# Choosing a one-determinant calculation

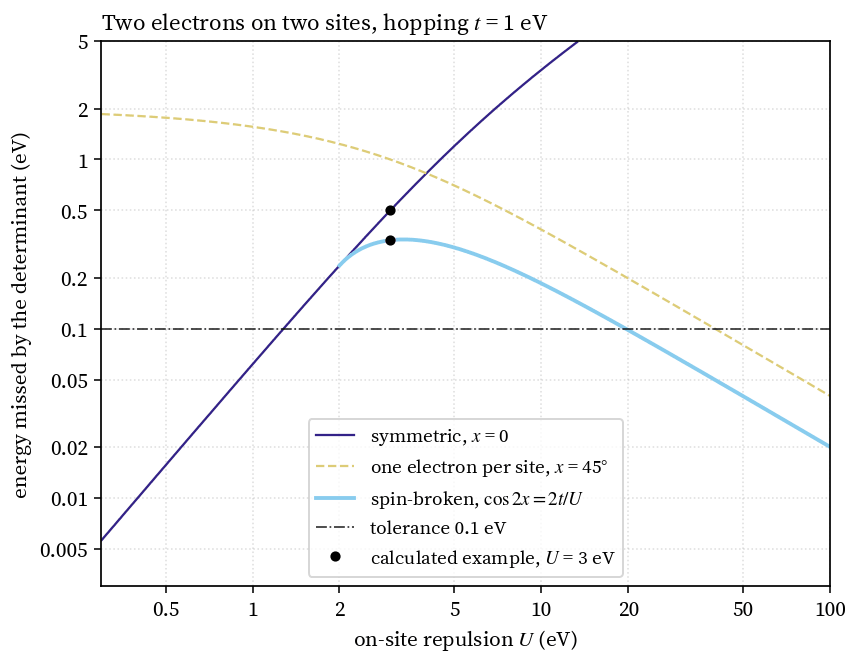

Here are two electrons, one spin-up and one spin-down, on two sites. They gain energy by hopping, with strength $t=1$ eV, and pay a repulsion $U$ when they share a site. This model is small enough to solve exactly. For larger systems we'd like something cheaper: a single determinant, which here gives each electron its own orbital and ignores how one responds to the other's position. The height of each curve is the energy this costs us.

Our job is to choose a determinant that stays within 0.1 eV, the dash-dotted line.

## Pick your setting

Start at the lower left, on the dark blue curve. Both electrons spread equally over both sites. Follow it up to the dash-dotted line, then drop to the horizontal axis. That is the largest repulsion for which I'd accept this setting.

Now find where the light blue curve branches off, at $U=2$ eV. From here on, the energy falls if the up electron leans towards one site and the down electron towards the other. So we gain a better determinant, but look at its height: it begins above our line, and it climbs before it comes down.

How far right must we go? At the right-hand end, doubling $U$ from 50 to 100 eV halves the error, from 0.04 to 0.02 eV. The error there is therefore close to $2t^2/U$. Set it equal to our tolerance:

$$U\approx\frac{2\times(1\ \text{eV})^2}{0.1\ \text{eV}}=20\ \text{eV}.$$

Check that against the crossing on the screen.

So: small $U$, take the symmetric determinant; above about 20 eV, the spin-broken one. Between the two crossings, neither will do, and you need a method that combines several determinants.

## What are you buying?

Before you use the right-hand setting, ask whether you need the energy or the spin. The exact ground state is a singlet, with total spin zero. At large $U$ it contains "up left, down right" and "down left, up right" in equal parts. The light blue determinant has essentially picked one of them, and that makes it about half singlet and half triplet.

This also explains the error. At large $U$ the triplet has energy zero and the singlet lies near $-4t^2/U$. A half-and-half mixture sits midway, at $-2t^2/U$, so it misses $2t^2/U$.

As $U$ grows, singlet and triplet draw together, and the wrong mixture costs less and less energy. The curve sinks while the spin gets no better. For a total energy at $U=50$ eV, choose light blue with confidence. For the singlet–triplet gap itself, don't: the missing energy is half of the very thing you want to know.